Follow electron A as it leaves the source of a 20 nm transistor channel at 300 K. The model is classical: nothing scatters the electron on the way, and source and drain are ideal thermal reservoirs.

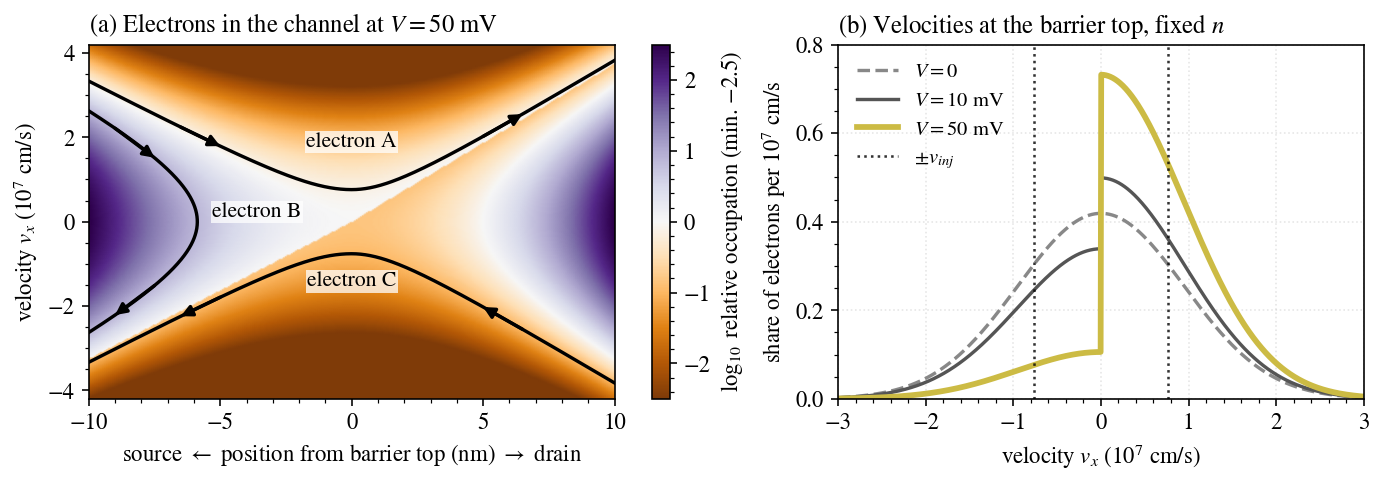

**The climb.** A potential barrier stands in the middle of the channel. Electron A pays for the climb with kinetic energy, so its track in panel (a) sinks towards zero velocity. Electron B starts with too little energy, stops where its track crosses $v_x=0$, and returns to the source.

**The colour it carries.** Colour shows how fully each state of motion is occupied. Without collisions, a group of neighbouring electrons may stretch in position and shrink in velocity, but the area it covers in this plane stays the same. Occupation is therefore constant along a track, and each electron carries the tint set by the reservoir it came from. Compare A with C at the barrier top: they have equal speeds and equal energies, but different tints. C came from the drain, whose Fermi level the bias $V$ has lowered by $qV$ ($q$ is the elementary charge).

The sharp diagonal edge is the border between the two origins. It follows electrons that have just enough energy to reach the top. Scattering would blur it, by turning some electrons round in mid-channel.

**At the top.** Here A's track is momentarily level: the barrier has no slope, so no force acts. Yet current flows. Panel (b) shows why, as a vertical cut through (a) at position zero. Forward movers all come from the source and backward movers all from the drain, so the curve breaks at $v_x=0$. For a dilute gas, lowering the Fermi level by $qV$ divides every occupation by $e^{qV/kT}$, where $kT$ is the thermal energy, 25.9 meV.

Test this on the yellow curve. Divide its height just right of the break by its height just left. The ratio is about 7, and $25.9\ \text{meV}\times\ln 7\approx 50$ meV, the applied bias recovered from a step in a velocity distribution.

Each half keeps its thermal shape; only its height changes. The forward half grows because the gate holds the electron density $n$ at the top fixed, so source electrons replace the missing drain electrons. The mean speed within each half stays at $v_{inj}=0.76\times10^7$ cm/s, which is A's own speed here. With seven electrons going forward for each one coming back, the average velocity of the whole crowd is

$$\frac{7-1}{7+1}\times0.76\times10^7\approx0.57\times10^7\ \text{cm/s}.$$

The bias has produced this drift at the top by thinning out C's companions, without making A's companions any faster there.

**The descent.** Past the top, the field does accelerate A. Its track ends higher on the right than it began on the left, because the drain side lies lower by 50 meV.